\section*{A softly confined hydrogen atom: the nodeless state of a Coulomb plus linear plus harmonic potential}

\subsection*{Problem}

An electron of mass $m_e$ is bound to a point nucleus of charge $Ze$, which is held fixed at the centre of a spherical cage. The cage is soft: its potential energy is finite at every finite distance $R$ from the nucleus, and it consists of a linear and a harmonic term. We treat the electron nonrelativistically and without spin, so the Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2}{2m_e}\nabla^2-\frac{Ze^2}{4\pi\varepsilon_0R}+\mathcal{F}R+\frac12 m_e\omega^2R^2 .
\label{eq:H}
\end{equation}
The slope $\mathcal{F}$ has the dimension of a force, and $\omega>0$ is the angular frequency of the harmonic term. The zero of energy is fixed by Eq.~\eqref{eq:H}: the cage terms vanish at the nucleus and the Coulomb term vanishes at infinity. By the free atom we mean the case $\mathcal{F}=0$, $\omega=0$.

\textbf{Data.} The atom is hydrogen, $Z=1$. The cage is a model with the assumed oscillator quantum $\hbar\omega=5$~eV, so all results below belong to this model. The Bohr radius and the hartree are
\begin{equation}
a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_ee^2}=0.529177\ \text{\AA},
\qquad
E_h=\frac{\hbar^2}{m_ea_0^2}=27.2114\ \text{eV}.
\label{eq:units}
\end{equation}

\textbf{Tasks.}
\begin{enumerate}
\item[(a)] For angular momentum $l$, find the slope $\mathcal{F}$ at which the reduced radial function can be $R^{l+1}$ times an exponential times a Gaussian, and find the energy of that state. Evaluate both for $l=0$. This slope defines the cage for the remaining tasks.
\item[(b)] Prove that the $l=0$ solution is the ground state of the confined atom.
\item[(c)] Normalise it. Find its most probable, mean and root-mean-square radii and its probability density at the nucleus, and compare them with those of the free atom.
\item[(d)] Split its energy into kinetic, Coulomb, linear and harmonic parts, and check the virial theorem.
\item[(e)] Enclose the lowest $p$ level of the same cage between two bounds, using a function of the form found in (a) with the exponential factor $\exp[-2ZR/(3a_0)]$.
\item[(f)] Check (a) and (e) by a Rayleigh--Ritz calculation with the eight functions $R^{l+1+j}\exp(-bR/a_0)$, $j=0,\dots,7$, and the assumed decay constant $b=2$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{Units and the radial equation}

We measure lengths in $a_0$ and energies in $E_h$. With $\mathcal{E}$ an eigenvalue of $H$, the dimensionless variables are
\begin{equation}
r=\frac{R}{a_0},\qquad
E=\frac{\mathcal{E}}{E_h},\qquad
F=\frac{\mathcal{F}a_0}{E_h},\qquad
w=\frac{\hbar\omega}{E_h}.
\label{eq:scale}
\end{equation}
Equation~\eqref{eq:units} gives $e^2/(4\pi\varepsilon_0a_0)=E_h$ and $m_e\omega^2a_0^2=w^2E_h$. The potential energy in units of $E_h$ is therefore
\begin{equation}
V(r)=-\frac{Z}{r}+Fr+\frac12w^2r^2 .
\label{eq:V}
\end{equation}
For our data $w=0.18375$, and the spring constant of the cage is $m_e\omega^2=3.281$~eV/\AA$^2$.

The potential is central, so we write the wave function as $\Psi\propto[u(r)/r]\,Y_{lm}$, with spherical harmonics normalised to one on the unit sphere. The reduced radial function $u$ is square integrable on $0<r<\infty$, vanishes at the origin and obeys
\begin{equation}
h_lu=Eu,\qquad
h_l=-\frac12\frac{d^2}{dr^2}+U_l(r),\qquad
U_l(r)=\frac{l(l+1)}{2r^2}+V(r).
\label{eq:radial}
\end{equation}
Since $V$ grows without bound at large $r$, the spectrum is discrete, and states of positive energy are bound as well. A prime denotes $d/dr$ from here on.

\subsubsection*{(a) The closed-form state and the condition on the slope}

Take the function
\begin{equation}
u(r)=r^{l+1}\exp\!\left(-\alpha r-\frac12wr^2\right),
\label{eq:ansatz}
\end{equation}
where $\alpha$ is a real constant still to be found. It has no node for $r>0$, and it is square integrable because $w>0$. Its logarithmic derivative is
\begin{equation}
W(r)=\frac{u'}{u}=\frac{l+1}{r}-\alpha-wr .
\label{eq:W}
\end{equation}
The second derivative follows from $u''/u=W^2+W'$. Collecting powers of $r$, we get
\begin{equation}
\frac{u''}{u}=\frac{l(l+1)}{r^2}-\frac{2\alpha(l+1)}{r}+\alpha^2-(2l+3)w+2\alpha wr+w^2r^2 .
\label{eq:upp}
\end{equation}
The constant $-(2l+3)w$ is the sum of $-2(l+1)w$, a cross term of $W^2$, and $-w$, which comes from $W'$. The term linear in $r$ is the cross term between the exponential and the Gaussian.

Insert Eq.~\eqref{eq:upp} into $h_lu$. The $1/r^2$ term cancels the centrifugal potential, and the $r^2$ term cancels the harmonic potential; these two cancellations are the reason for the power $l+1$ and the Gaussian coefficient $w/2$ in Eq.~\eqref{eq:ansatz}. What remains, for any $\alpha$ and any $F$, is
\begin{equation}
h_lu=\bigl[\epsilon+D(r)\bigr]u ,
\label{eq:local}
\end{equation}
with
\begin{equation}
\epsilon=w\left(l+\frac32\right)-\frac{\alpha^2}{2},
\qquad
D(r)=\frac{\alpha(l+1)-Z}{r}+(F-\alpha w)\,r .
\label{eq:D}
\end{equation}

The function $u$ is an eigenfunction if and only if $D$ is constant. The functions $1/r$, $1$ and $r$ are linearly independent, so both coefficients in $D$ must vanish. The first condition fixes $\alpha$. The second then has no free parameter of the wave function left to fix, and becomes a condition on the potential:
\begin{equation}
\alpha=\frac{Z}{l+1},\qquad
F=\frac{Zw}{l+1},\qquad
E=w\left(l+\frac32\right)-\frac{Z^2}{2(l+1)^2}.
\label{eq:result}
\end{equation}
With these values Eq.~\eqref{eq:ansatz} solves Eq.~\eqref{eq:radial} exactly, for every $w>0$. Restoring the units with Eq.~\eqref{eq:scale} gives
\begin{equation}
\mathcal{F}=\frac{Z\hbar\omega}{(l+1)a_0},\qquad
\mathcal{E}=\hbar\omega\left(l+\frac32\right)-\frac{Z^2E_h}{2(l+1)^2}.
\label{eq:resultSI}
\end{equation}
The energy is the sum of the lowest level of angular momentum $l$ of the isotropic oscillator and the free-atom level of principal quantum number $l+1$. The slope vanishes in each of the limits $\omega\to0$ and $Z\to0$, which return the free atom and the oscillator respectively.

For $l=0$ and $Z=1$ the required slope is
\begin{equation}
\mathcal{F}=\frac{5\ \text{eV}}{0.52918\ \text{\AA}}=9.449\ \text{eV/\AA},
\label{eq:Fnum}
\end{equation}
and the energy of this $s$ state is
\begin{equation}
\mathcal{E}_s=7.500\ \text{eV}-13.606\ \text{eV}=-6.106\ \text{eV}.
\label{eq:Enum}
\end{equation}
The first term, $3\hbar\omega/2$, is the shift from the $1s$ level of the free atom. From here on the cage has $F=Zw$, and we write $E_s=3w/2-Z^2/2$.

\subsubsection*{(b) Proof that it is the ground state}

Let $v(r)$ be a real, smooth radial function with $\int_0^\infty v^2\,dr=1$ that vanishes at least linearly at the origin and decays, with its derivative, faster than any power of $r$ at infinity. The eigenfunctions of $h_l$ belong to this class. One integration by parts gives the energy expectation value
\begin{equation}
\langle v|h_l|v\rangle=\int_0^\infty\left(\frac12v'^2+U_lv^2\right)dr .
\label{eq:form}
\end{equation}
Now expand the square $(v'-Wv)^2=v'^2-W(v^2)'+W^2v^2$ and integrate its middle term by parts. The boundary term $Wv^2$ vanishes at the origin, where $W$ grows as $1/r$, and at infinity, where $W$ grows linearly in magnitude. Hence
\begin{equation}
\int_0^\infty(v'-Wv)^2\,dr=\int_0^\infty\left[v'^2+(W^2+W')\,v^2\right]dr .
\label{eq:square}
\end{equation}
Equation~\eqref{eq:local} states that $W^2+W'=2(U_l-\epsilon-D)$. Combining this with Eqs.~\eqref{eq:form} and \eqref{eq:square}, we obtain, for any $\alpha$,
\begin{equation}
\langle v|h_l|v\rangle=\epsilon+\int_0^\infty D\,v^2\,dr+\frac12\int_0^\infty(v'-Wv)^2\,dr .
\label{eq:key}
\end{equation}

Under the conditions \eqref{eq:result} the function $D$ vanishes, and the last integral is non-negative. No eigenvalue of $h_l$ then lies below $\epsilon$. Equality requires $v'=Wv$, whose solutions are the multiples of $u$. The closed-form state is thus the lowest state of its angular momentum.

For our cage this gives $\langle v|h_0|v\rangle\ge E_s$. For $l\ge1$ the operator $h_l$ exceeds $h_0$ by the positive function $l(l+1)/(2r^2)$, so every level with $l\ge1$ lies above $E_s$. The state of Eq.~\eqref{eq:Enum} is therefore the nondegenerate ground state of $H$.

\subsubsection*{(c) Normalisation and size}

The norm and the radial moments of $u$ are expressed through the integrals
\begin{equation}
I_n(\alpha)=\int_0^\infty r^n\,e^{-2\alpha r-wr^2}\,dr,
\qquad
\langle r^k\rangle=\frac{I_{2l+2+k}}{I_{2l+2}} .
\label{eq:In}
\end{equation}
Completing the square, $2\alpha r+wr^2=w(r+\alpha/w)^2-\alpha^2/w$, gives the first of them:
\begin{equation}
I_0=\frac12\sqrt{\frac{\pi}{w}}\;e^{\alpha^2/w}\,\mathrm{erfc}\!\left(\frac{\alpha}{\sqrt w}\right),
\qquad
\mathrm{erfc}(x)=\frac{2}{\sqrt\pi}\int_x^\infty e^{-t^2}dt .
\label{eq:I0}
\end{equation}
For the others, integrate the derivative of $r^ne^{-2\alpha r-wr^2}$ from zero to infinity. The result is $-1$ for $n=0$ and zero for $n\ge1$, so
\begin{equation}
I_1=\frac{1-2\alpha I_0}{2w},
\qquad
I_{n+1}=\frac{nI_{n-1}-2\alpha I_n}{2w}\quad(n\ge1).
\label{eq:rec}
\end{equation}
The ground state has $\alpha=Z=1$, so that $\alpha/\sqrt w=2.3329$, and the dimensionless integrals are
\begin{equation}
\begin{aligned}
I_0&=0.463043, & I_1&=0.201130, & I_2&=0.165401,\\
I_3&=0.194447, & I_4&=0.292001. &&
\end{aligned}
\label{eq:Inum}
\end{equation}
With $Y_{00}=1/\sqrt{4\pi}$, the normalised wave function in physical units is
\begin{equation}
\Psi(R)=\frac{1}{\sqrt{4\pi I_2a_0^3}}\exp\!\left(-\frac{ZR}{a_0}-\frac{m_e\omega R^2}{2\hbar}\right).
\label{eq:Psi}
\end{equation}
The mean radius, the root-mean-square radius and the probability density at the nucleus follow as
\begin{equation}
\langle R\rangle=a_0\frac{I_3}{I_2},\qquad
\langle R^2\rangle^{1/2}=a_0\sqrt{\frac{I_4}{I_2}},\qquad
|\Psi(0)|^2=\frac{1}{4\pi I_2a_0^3}.
\label{eq:size}
\end{equation}
The most probable radius $R_{\mathrm{mp}}$ is the position of the maximum of the radial probability density $u^2$. There $W=0$, which for $l=0$ reads $wr^2+Zr-1=0$. The positive root gives
\begin{equation}
R_{\mathrm{mp}}=\frac{2a_0}{Z+\sqrt{Z^2+4w}} .
\label{eq:Rmp}
\end{equation}

For the free atom we set $w=0$ in Eq.~\eqref{eq:In} and find $I_n=n!/(2Z)^{n+1}$. Its values are therefore $R_{\mathrm{mp}}=a_0/Z$, $\langle R\rangle=3a_0/(2Z)$, $\langle R^2\rangle=3a_0^2/Z^2$ and $|\Psi(0)|^2=Z^3/(\pi a_0^3)$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Confined atom & Free atom & Ratio\\
\hline
$R_{\mathrm{mp}}$ (\AA) & 0.4567 & 0.5292 & 0.863\\
$\langle R\rangle$ (\AA) & 0.6221 & 0.7938 & 0.784\\
$\langle R^2\rangle^{1/2}$ (\AA) & 0.7031 & 0.9166 & 0.767\\
$|\Psi(0)|^2$ (\AA$^{-3}$) & 3.247 & 2.148 & 1.511\\
\hline
\end{tabular}
\end{center}

The cage reduces the mean radius by 21.6\,\% and raises the density at the nucleus by 51.1\,\%. Of the three radii, the most probable radius shrinks by the smallest fraction and the root-mean-square radius by the largest. The logarithmic slope of Eq.~\eqref{eq:Psi} at the nucleus is $-Z/a_0$, the same as for the free atom, because the Gaussian has zero slope there.

The outer tail of the radial probability density $4\pi R^2|\Psi|^2$ falls off much faster in the cage than in the free atom, as the figure shows for $Z=1$, $\hbar\omega=5$~eV and $F=Zw$. The probability removed from the tail makes the peak higher, while its position moves inward only from 0.529~\AA{} to 0.457~\AA. The mean and root-mean-square radii give more weight to the tail and so shrink by larger fractions than $R_{\mathrm{mp}}$.

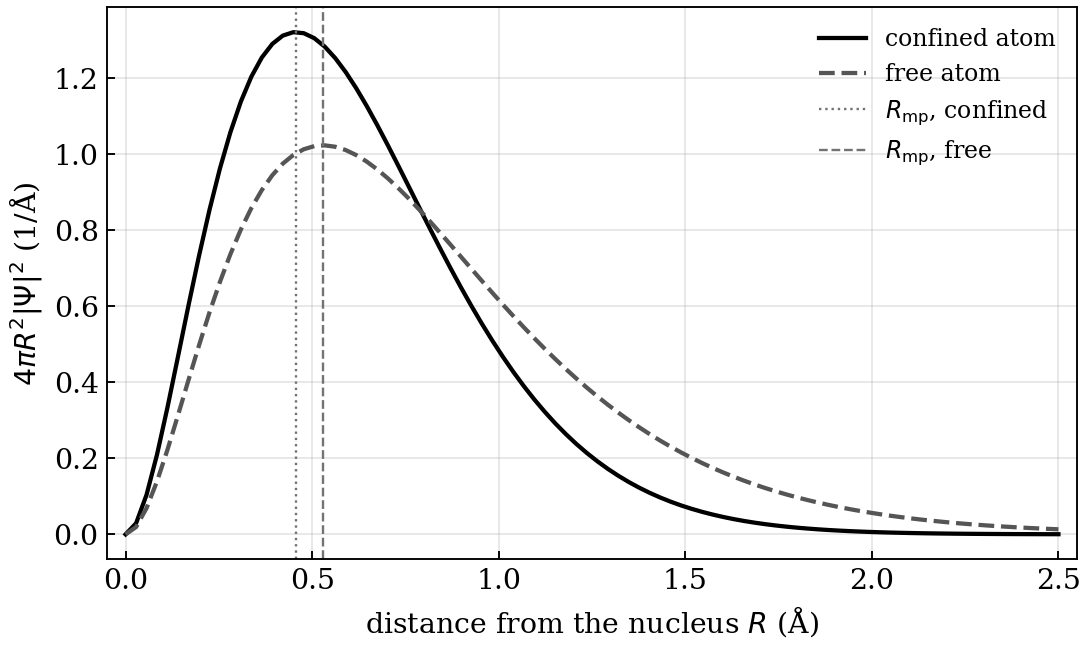

\subsubsection*{(d) The parts of the energy}

Divide the recurrence \eqref{eq:rec} for $n=2$ and for $n=3$ by $I_2$, with $\alpha=Z$. This gives two relations among the ground-state moments:
\begin{equation}
\left\langle\frac1r\right\rangle=Z+w\langle r\rangle,
\qquad
w\langle r^2\rangle=\frac32-Z\langle r\rangle .
\label{eq:moments}
\end{equation}
The left side of the second relation is positive, so $\langle r\rangle<3/(2Z)$. The contraction of the mean radius found in (c) thus holds for every $w>0$ when $F=Zw$.

The kinetic energy is $\hbar^2/(2m_e)$ times the integral of $|\nabla\Psi|^2$ over space. By Eq.~\eqref{eq:Psi} the radial derivative of $\Psi$ is $-(Z+wr)\Psi/a_0$, so in units of $E_h$
\begin{equation}
T=\frac12\left\langle(Z+wr)^2\right\rangle=\frac{Z^2}{2}+Zw\langle r\rangle+\frac12w^2\langle r^2\rangle .
\label{eq:T}
\end{equation}
The last two terms are the mean linear and harmonic potential energies. The kinetic energy therefore exceeds its free-atom value $Z^2/2$ by the mean potential energy of the cage.

Write $V_C$, $V_L$ and $V_H$ for the expectation values of the Coulomb, linear and harmonic terms of Eq.~\eqref{eq:V}. With Eq.~\eqref{eq:moments}, all four parts reduce to the single quantity $V_L=Zw\langle r\rangle$:
\begin{equation}
T=\frac{Z^2}{2}+\frac{3w}{4}+\frac{V_L}{2},\qquad
V_C=-Z^2-V_L,\qquad
V_H=\frac{3w}{4}-\frac{V_L}{2}.
\label{eq:parts}
\end{equation}
In the sum $T+V_C+V_L+V_H$ the terms in $V_L$ cancel, leaving $3w/2-Z^2/2=E_s$. In physical units the linear part is
\begin{equation}
V_LE_h=\mathcal{F}\langle R\rangle=9.449\ \text{eV/\AA}\times0.6221\ \text{\AA}=5.878\ \text{eV},
\label{eq:VLnum}
\end{equation}
and Eq.~\eqref{eq:parts}, multiplied by $E_h$, supplies the other entries of the table.

\begin{center}
\begin{tabular}{lcc}
\hline
Part & Confined atom (eV) & Free atom (eV)\\
\hline
Kinetic & $20.295$ & $13.606$\\
Coulomb & $-33.089$ & $-27.211$\\
Linear & $5.878$ & $0$\\
Harmonic & $0.811$ & $0$\\
\hline
Total & $-6.106$ & $-13.606$\\
\hline
\end{tabular}
\end{center}

For a bound eigenstate the virial theorem states that $2T=\langle rV'\rangle$. Each power $r^k$ in the potential contributes $k$ times its own mean value, so the theorem requires
\begin{equation}
2T=-V_C+V_L+2V_H .
\label{eq:virial}
\end{equation}
By Eq.~\eqref{eq:parts} both sides equal $Z^2+3w/2+V_L$, which corresponds to $40.589$~eV.

The Hellmann--Feynman theorem gives a second check. If $w$ is varied with the slope kept at $F=Zw$, the derivative of the potential with respect to $w$ is $Zr+wr^2$, and so
\begin{equation}
\frac{dE_s}{dw}=Z\langle r\rangle+w\langle r^2\rangle=\frac32 .
\label{eq:HF}
\end{equation}
The last step uses Eq.~\eqref{eq:moments}, and the result agrees with the derivative of Eq.~\eqref{eq:result} at $l=0$.

The energy gained by the contraction follows from a comparison with the undeformed $1s$ function of the free atom. With its moments $\langle r\rangle=3/(2Z)$ and $\langle r^2\rangle=3/Z^2$, its mean energy in the cage is
\begin{equation}
-\frac{Z^2}{2}+Zw\,\frac{3}{2Z}+\frac{w^2}{2}\,\frac{3}{Z^2}=E_s+\frac{3w^2}{2Z^2}.
\label{eq:first}
\end{equation}
This is the energy to first order in the cage potential. It corresponds to $-4.728$~eV and lies above the ground-state energy by $3(\hbar\omega)^2/(2Z^2E_h)=1.378$~eV.

\subsubsection*{(e) The lowest $p$ level of the same cage}

The slope in Eq.~\eqref{eq:resultSI} depends on $l$, so a given cage with $Z>0$ meets the condition for at most one angular momentum. A $p$ state of the form \eqref{eq:ansatz} would need $\mathcal{F}=4.724$~eV/\AA, half the slope of our cage, and would have the energy $9.099$~eV. In our cage the function $D$ does not vanish for $l=1$, whatever $\alpha$ is chosen.

Equation~\eqref{eq:key} still gives two bounds on the lowest eigenvalue $E_p$ of $h_1$. Take $v$ to be the true lowest eigenfunction, drop the non-negative last integral and replace $D$ by its minimum; this gives a lower bound. Take $v$ to be the normalised function $u$ instead; the last integral then vanishes, and the variational principle gives an upper bound. Together,
\begin{equation}
\epsilon+\min_{r>0}D(r)\le E_p\le\epsilon+\langle D\rangle_u ,
\label{eq:bounds}
\end{equation}
where $\langle\cdots\rangle_u$ is the average with the weight $u^2$.

For $l=1$ and $F=Zw$ the two coefficients in $D$ are $2\alpha-Z$ and $(Z-\alpha)w$. Both are positive for $Z/2<\alpha<Z$, and the prescribed value $\alpha=2Z/3$ lies in this interval. It gives
\begin{equation}
\epsilon=\frac{5w}{2}-\frac{2Z^2}{9},
\qquad
D(r)=\frac Z3\left(\frac1r+wr\right).
\label{eq:Dp}
\end{equation}
The minimum of $D$ lies at $r=1/\sqrt w$ and equals $2Z\sqrt w/3$. Its average follows from Eq.~\eqref{eq:In} with $l=1$. Writing $J_n=I_n(2Z/3)$, we have
\begin{equation}
\epsilon+\frac{2Z}{3}\sqrt w\;\le\;E_p\;\le\;\epsilon+\frac Z3\,\frac{J_3+wJ_5}{J_4}.
\label{eq:pbounds}
\end{equation}
Equations~\eqref{eq:I0} and \eqref{eq:rec} yield $J_3=0.59307$, $J_4=1.1058$ and $J_5=2.4434$. In physical units the constant part is $\epsilon E_h=6.453$~eV, the minimum of $D$ contributes $7.776$~eV, and its average contributes $8.548$~eV. The level $\mathcal{E}_p=E_pE_h$ therefore satisfies
\begin{equation}
14.229\ \text{eV}\le\mathcal{E}_p\le15.001\ \text{eV}.
\label{eq:pnum}
\end{equation}
Subtracting the ground-state energy \eqref{eq:Enum} encloses the lowest $s\to p$ excitation energy:
\begin{equation}
20.33\ \text{eV}\le\mathcal{E}_p-\mathcal{E}_s\le21.11\ \text{eV}.
\label{eq:gap}
\end{equation}
The $1s\to2p$ energy of the free atom is $3Z^2E_h/8=10.20$~eV, which is below the lower bound. The cage thus raises the lowest $p$ level by more than it raises the ground state.

\subsubsection*{(f) Rayleigh--Ritz check}

In reduced units the basis functions are $\chi_j=r^{p_j}e^{-br}$ with $p_j=l+1+j$. They contain no Gaussian factor and do not use the conditions \eqref{eq:result}. Put $\sigma=p_i+p_j$. The integral $\int_0^\infty r^ne^{-2br}dr=n!/(2b)^{n+1}$ gives the overlap matrix
\begin{equation}
S_{ij}=\int_0^\infty\chi_i\chi_j\,dr=\frac{\sigma!}{(2b)^{\sigma+1}} .
\label{eq:S}
\end{equation}
The Hamiltonian matrix is the integral of $\chi_i'\chi_j'/2+U_l\chi_i\chi_j$. With $\chi_j'=(p_j/r-b)\chi_j$, each term is an integral of the same type, and
\begin{equation}
\begin{aligned}
H_{ij}=S_{ij}\biggl[\,&\frac{2b^2\,[\,p_ip_j+l(l+1)\,]}{\sigma(\sigma-1)}-\frac{b^2}{2}-\frac{2bZ}{\sigma}\\
&+\frac{F(\sigma+1)}{2b}+\frac{w^2(\sigma+1)(\sigma+2)}{8b^2}\,\biggr].
\end{aligned}
\label{eq:Hij}
\end{equation}
By the variational principle, the lowest root $E$ of $\det(H_{ij}-ES_{ij})=0$ is an upper bound on the lowest level of angular momentum $l$.

For $l=0$ and $F=Zw$ the lowest root corresponds to $-6.106$~eV, which reproduces Eq.~\eqref{eq:Enum}. For $l=1$ and the halved slope $F=Zw/2$ it corresponds to $9.099$~eV, which reproduces the closed-form $p$ energy given at the start of (e).

For $l=1$ in our cage, $F=Zw$, the lowest root corresponds to $14.966$~eV. This value lies inside the interval \eqref{eq:pnum} and so improves its upper end. The lowest $s\to p$ excitation energy of the model atom lies between $20.33$~eV and $21.07$~eV.